Dear colleague,

An insulating patch on a sputtering target, uncharged at first and fed with a constant net current density J, reaches its breakdown field E_b after the time t_b = ε₀ε_r E_b/J. Here ε_r is the relative permittivity of the patch and ε₀ the permittivity of vacuum; the thickness does not appear. I derive this below, find the range of thickness in which the plasma keeps the current constant, and turn the result into a limit on the negative pulse of your pulsed-dc supply. At the end I put in numbers for a model of aluminium nitride on an aluminium target in nitrogen.

1. Premises and conventions

I use SI units, and e is the elementary charge. The z axis points from the plasma into the target. The free surface of the patch lies at z = 0 and its interface with the metal at z = d. Fields and current densities count as positive along +z, so that positive ions arriving at the target carry a positive current.

Premise 1, geometry. The patch is a flat layer of uniform, constant thickness d on a metal that is an equipotential. I treat it as laterally unbounded, so that each quantity depends on z and the time t alone, and I take the field to be electrostatic at each instant.

Premise 2, dielectric. The displacement in the layer is D = εE, where E is the field and ε = ε₀ε_r is a constant. The layer has no permanent polarization and no volume charge, and it conducts neither through its thickness nor along its surface. Charge delivered to it stays on the free surface, with density σ per unit area.

Premise 3, breakdown. The layer breaks down at the moment when E reaches a threshold E_b. This threshold depends neither on d nor on how long the field has been applied.

Premise 4, currents. Singly charged positive ions arrive with a constant current density J_i. Each leaves its charge on the surface and releases on average γ electrons, which escape into the plasma; γ is a constant. Sputtered and reflected particles leave neutral. Plasma electrons arrive with a current density of magnitude J_e.

An electron that leaves adds the charge +e to the surface, just as an arriving ion does, and an electron that arrives adds −e. The net charging current density is therefore

J = J₀ − J_e,   with J₀ = (1 + γ)J_i.   (1)

Premise 5, sheath field. The field E_s on the plasma side of the surface is dropped from the charge balance of the surface. I keep it in sight until equation (3), and in section 4 I bound what it does to the breakdown time.

2. The field in the layer

With no volume charge, Gauss's law gives ∂D/∂z = 0 inside the layer. Since ε is constant, E is uniform there. The potential falls along the field, so the free surface lies above the metal by the voltage

U = Ed.   (2)

Now apply Gauss's law to a flat box that encloses unit area of the free surface. The flux of D that leaves through the face inside the layer is εE. The flux that enters through the face on the plasma side is ε₀E_s. By premise 1 no flux crosses the sides. Hence

εE − ε₀E_s = σ,   (3)

and with premise 5 the field in the layer is E = σ/ε.

No charge leaks away, by premise 2, so conservation of charge on the surface reads

dσ/dt = J.   (4)

Inserting σ = εE and integrating from the start of the charging at t = 0 gives

E(t) = E(0) + (1/ε) ∫₀ᵗ J(t′) dt′.   (5)

The thickness has entered (2), but it has entered none of (3), (4) and (5).

3. The time to breakdown

By premise 3 the layer fails when its surface carries the charge density

σ_b = ε₀ε_r E_b.   (6)

For a constant J > 0, equation (5) is the straight line E(t) = E(0) + Jt/ε. From a starting field E(0) below the threshold, this line reaches E_b at

t = ε[E_b − E(0)]/J.   (7)

For a patch that starts uncharged, E(0) = 0, and we have the result

t_b = ε₀ε_r E_b/J.   (8)

You can follow the cancellation of the thickness by working with voltages. The layer has the capacitance per unit area C = σ/U = ε/d, and it breaks down at the voltage U_b = E_b d. Its voltage rises at the rate dU/dt = J/C = Jd/ε. Doubling d doubles the voltage that the layer can stand, but it also halves the capacitance and so doubles the rate of rise. The time CU_b/J is unchanged, because the product CU_b is the charge density σ_b of (6).

If the current varies in time, (5) shows that (8) still holds with J replaced by its mean over the charging interval. If J stays at or below some ceiling, the breakdown time is at least the value that (8) gives for that ceiling. By (1), J₀ is such a ceiling.

4. A bound on the sheath term

Keep E_s in (3), and start from σ = 0 with constant J. Breakdown then needs the charge density εE_b − ε₀E_s, with E_s taken at the moment of failure. The time becomes

t = t_b(1 − δ),   with δ = E_s/(ε_r E_b).   (9)

To bound δ, I take a planar sheath without collisions whose space charge is that of the ions alone. The ions, of mass M, start from rest at the sheath edge, where the field vanishes. Let ψ(z) be the fall of potential from that edge to the point z, so that the field is dψ/dz. Conservation of energy gives the ion speed v = √(2eψ/M). Continuity of the ion current gives the charge density J_i/v. Poisson's equation is then

ε₀ d²ψ/dz² = J_i √(M/(2eψ)).

Multiply both sides by dψ/dz. The left side becomes the derivative of (ε₀/2)(dψ/dz)², and the right side becomes the derivative of J_i √(2Mψ/e). Both quantities vanish at the sheath edge. Integrating up to the surface, where ψ equals the full sheath drop V_s, gives

ε₀E_s²/2 = J_i √(2MV_s/e).   (10)

During the negative pulse the metal lies a voltage V₀ below the plasma. The surface lies U ≥ 0 above the metal, so V_s = V₀ − U ≤ V₀. Since E_s grows with V_s, equation (10) with V_s = V₀ gives an upper bound on E_s, and through (9) an upper bound on δ. I evaluate it in section 7. From here on premise 5 is in force again.

5. The range of thickness

As the patch charges, its surface rises toward the plasma potential and repels fewer electrons. To find how this changes J, I need a law for J_e.

Premise 6, plasma. The plasma is steady and defines the zero of potential. The metal is held at the potential −V, so the drop from the plasma to the surface of the patch is V_s = V − U. The electrons are Maxwellian at the temperature T_e, and for V_s ≥ 0 their current density at the surface is

J_e = J_e0 exp(−V_s/V_e),   with V_e = k_B T_e/e.   (11)

Here k_B is Boltzmann's constant, and J_e0 is a constant larger than J₀.

The net current (1) vanishes when V_s equals the floating drop

V_f = V_e ln(J_e0/J₀).   (12)

Using (12) to eliminate J_e0 from (11), and writing (4) with σ = CU, I obtain

C dU/dt = J₀ [1 − exp((U − U_m)/V_e)],   with U_m = V − V_f.   (13)

The right side is positive for U < U_m and negative for U > U_m. The layer voltage thus moves toward U_m, at which the surface floats.

Equation (13) becomes linear in the variable w = exp(−U/V_e). Put w_m = exp(−U_m/V_e). The exponential in (13) is then w_m/w, and the chain rule gives dw/dt = −(w/V_e) dU/dt. Together these yield

dw/dt = −(w − w_m)/τ_e,   with τ_e = CV_e/J₀ = εV_e/(J₀d).   (14)

Its solution is

w(t) = w_m + [w(0) − w_m] exp(−t/τ_e).   (15)

An uncharged layer has w = 1, and charging lowers w. Breakdown occurs when w has fallen to w_b = exp(−U_b/V_e). From now on t_b denotes (8) with J = J₀, and U_m and w_m denote the values for the negative pulse, V = V₀ > V_f. The definitions then give

t_b = τ_e U_b/V_e = τ_e ln(1/w_b).   (16)

Start from w(0) = 1. According to (15), w falls toward w_m and stays above it. It therefore reaches w_b if w_b > w_m, and fails to reach it otherwise. The condition w_b > w_m means E_b d < V₀ − V_f, or

d < d_c,   with d_c = (V₀ − V_f)/E_b.   (17)

A layer with d ≥ d_c does not break down, however long the pulse lasts: its surface approaches the floating potential while the field is still below E_b.

For d < d_c, set w(t) = w_b in (15) and solve for the time, which I call t₁:

t₁ = τ_e ln[(1 − w_m)/(w_b − w_m)].

Taking the factor w_b out of the denominator and using (16) gives

t₁ = t_b + τ_e ln[(1 − w_m)/(1 − η)],   (18)

where η = w_m/w_b = exp[−E_b(d_c − d)/V_e].

The number η has a direct meaning. By (13), it is the fraction of J₀ that the plasma electrons cancel at the moment of breakdown. At earlier moments they cancel less, so the net current lies between J₀(1 − η) and J₀ throughout the charging. The charge to be delivered is σ_b in each case, and therefore

t_b < t₁ < t_b/(1 − η).   (19)

Thus t_b is a lower bound on the breakdown time of an initially uncharged layer of any thickness. The gap between the two bounds is controlled by η, which falls by one factor of Euler's number for each step V_e/E_b by which d lies below d_c. For a chosen tolerance f, the upper bound in (19) is at most (1 + f)t_b when η ≤ f/(1 + f), that is, when

d ≤ d_c − (V_e/E_b) ln(1 + 1/f).   (20)

Within this range the breakdown time equals (8) to the relative tolerance f, whatever the thickness.

6. The longest safe negative pulse

A single negative pulse shorter than t_b is safe for an uncharged patch, by (19). In a train of pulses, a pulse may start with charge left by the one before, and (7) shows that this shortens the time available. I therefore need to specify what happens between the pulses.

Premise 7, pulse train. Negative pulses of duration τ_on, with V = V₀, alternate with pauses of duration τ_off. In a pause the metal is held at the floating potential, V = V_f. Switching is instantaneous, and J₀, J_e0 and T_e are the same in both intervals. The patch is uncharged before the first pulse. Its thickness satisfies d < d_c and also U_b ≤ V_f.

The last condition keeps V_s = V_f − U from becoming negative in a pause as long as the layer is intact, so that (11) applies throughout. In a pause the voltage toward which (13) drives the layer is zero, and (15) holds with 1 in place of w_m. The layer voltage rises during each pulse and decays during each pause. The largest field of each period thus occurs at the end of the pulse.

Define p = exp(−τ_on/τ_e) and q = exp(−τ_off/τ_e), both between 0 and 1. Let w_n be the value of w at the end of the nth pulse. By (15), the following pause takes it to

w′ = 1 − (1 − w_n)q,

and the next pulse takes w′ to w_m + (w′ − w_m)p. Substituting the first expression into the second gives

w_(n+1) = w_m(1 − p) + p(1 − q) + pq w_n.   (21)

The uncharged start corresponds to w₀ = 1, since a pause leaves the value 1 unchanged. The fixed point of (21) is

w* = [w_m(1 − p) + p(1 − q)]/(1 − pq).   (22)

Subtracting the fixed-point equation from (21) shows that the distance w_n − w* is multiplied by pq in each period. Hence

w_n = w* + (1 − w*)(pq)ⁿ.   (23)

From (22), 1 − w* = (1 − p)(1 − w_m)/(1 − pq), which is positive. The sequence w_n therefore decreases toward w*, and the peak field grows from pulse to pulse toward the limit

E* = (V_e/d) ln(1/w*).   (24)

If w* ≥ w_b, each w_n lies above w_b and the patch survives the whole train. If w* < w_b, some w_n falls below w_b and the patch breaks down. To express the survival condition as a pulse length, insert (22) into w* ≥ w_b, multiply by 1 − pq and collect the terms in p:

p [1 − (1 − w_b)q − w_m] ≥ w_b − w_m.

The right side is positive because d < d_c. The bracket exceeds the right side because q < 1. Dividing by the bracket and taking logarithms gives τ_on ≤ τ_max, with

τ_max = τ_e ln[(1 − (1 − w_b)q − w_m)/(w_b − w_m)].   (25)

As the pause shrinks to zero, q tends to 1, the argument of the logarithm tends to 1, and τ_max tends to zero. As the pause grows, q tends to 0 and τ_max rises to the single-pulse time t₁.

To connect (25) with (7), let U_r be the voltage that remains after one pause on a layer that entered the pause at U_b. From the pause step above,

U_r = −V_e ln[1 − (1 − w_b)q].   (26)

Now drop the plasma electrons during the negative pulse, which means putting w_m = 0 in (25). This lowers the result, since removing the same positive amount from the numerator and the denominator had made a fraction greater than 1 larger still. The simplified limit is therefore on the safe side. With (16) and (26) it reads

τ_max ≈ t_b(1 − U_r/U_b).   (27)

This is (7) with the starting field U_r/d. The time ε₀ε_r E_b/J₀ is thus the longest safe negative pulse when the pause empties the layer and the thickness lies in the range (20), to the tolerance chosen there. An incomplete discharge reduces it by the fraction of the breakdown charge that remains. That fraction depends on the thickness through τ_e and w_b, although t_b does not.

7. Numbers for aluminium nitride on aluminium in nitrogen

I represent the nitride by a model layer with the assumed values ε_r = 9 and E_b = 0.5 V/nm. For the nitrogen plasma I assume an ion current density J_i = 0.05 A/cm², an emission coefficient γ = 0.2, an electron temperature k_B T_e = 3 eV and J_e0 = 5 A/cm². The ions are N₂⁺, of mass 28 amu, and during the pulse the aluminium lies V₀ = 400 V below the plasma. The results below belong to this model, since they rest on its assumed parameters.

Equation (1) gives J₀ = 0.060 A/cm², and (6) gives σ_b = 0.0398 C/m². The charging time to breakdown is

t_b = σ_b/J₀ = 66.4 μs.

By (10) the sheath field is at most 1.31 × 10⁶ V/m. The fraction δ by which it shortens this time is then at most 2.9 × 10⁻⁴, less than one part in a thousand.

The floating drop (12) is V_f = 13.3 V, and the limiting thickness (17) is d_c = 773 nm. With the tolerance f = 0.01, condition (20) admits each thickness up to 746 nm. A patch 20 nm thick fails at U_b = 10 V, and one 500 nm thick fails at 250 V. Equation (18) gives them the same time to the figures shown, 66.4 μs and 66.4 μs.

For the pulse train take the patch of thickness 20 nm. Its U_b lies below V_f, as premise 7 requires, and (14) gives τ_e = 19.9 μs. Equation (25) then yields these limits:

pause of 1 μs: τ_max = 16.8 μs
pause of 5 μs: τ_max = 38.8 μs
pause of 20 μs: τ_max = 57.7 μs
pause of 80 μs: τ_max = 66.1 μs

Suppose that you choose the pause of 5 μs. The residual voltage (26) is U_r = 4.16 V, or 41.6 percent of U_b, and (27) gives 38.8 μs, in agreement with (25). With pulses of 20 μs, the peak field (24) settles at 0.326 V/nm, below E_b, and the patch survives.

Pulses of 50 μs are shorter than t_b but longer than τ_max. The first takes the field to 0.376 V/nm, which the layer withstands. The pause lowers it to 0.188 V/nm, and from there the layer reaches E_b after 41.4 μs, before the second pulse is over. With this pause, the model patch survives a train of negative pulses up to 38.8 μs long; lengthening the pause raises that limit toward the charging time of 66.4 μs.

One plateau, at t_b, is shared by all three curves in the figure, which shows the limit (25) against the pause for patches 5, 10 and 20 nm thick, with the other parameters unchanged. The thinner the patch, the longer the pause it needs to reach that plateau, because its time constant τ_e is proportional to 1/d. With a short pause it is therefore the thinnest of the three that limits your pulse, although all three have the same t_b.

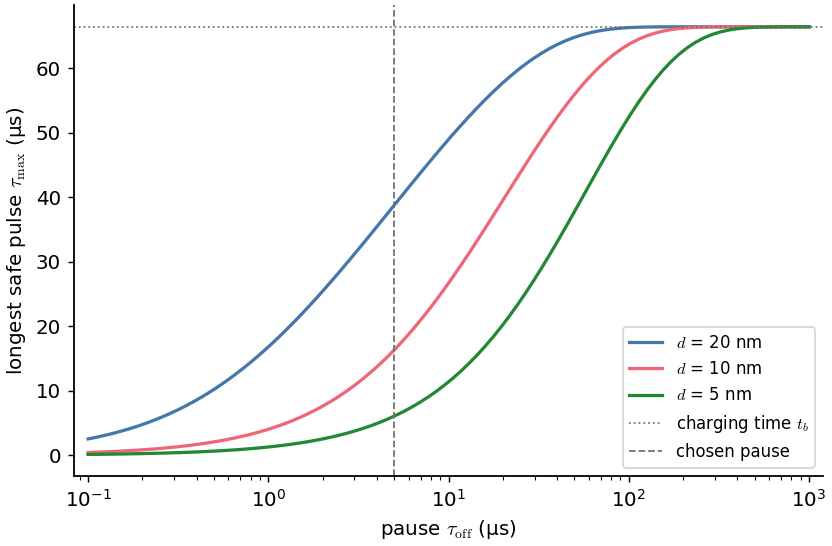

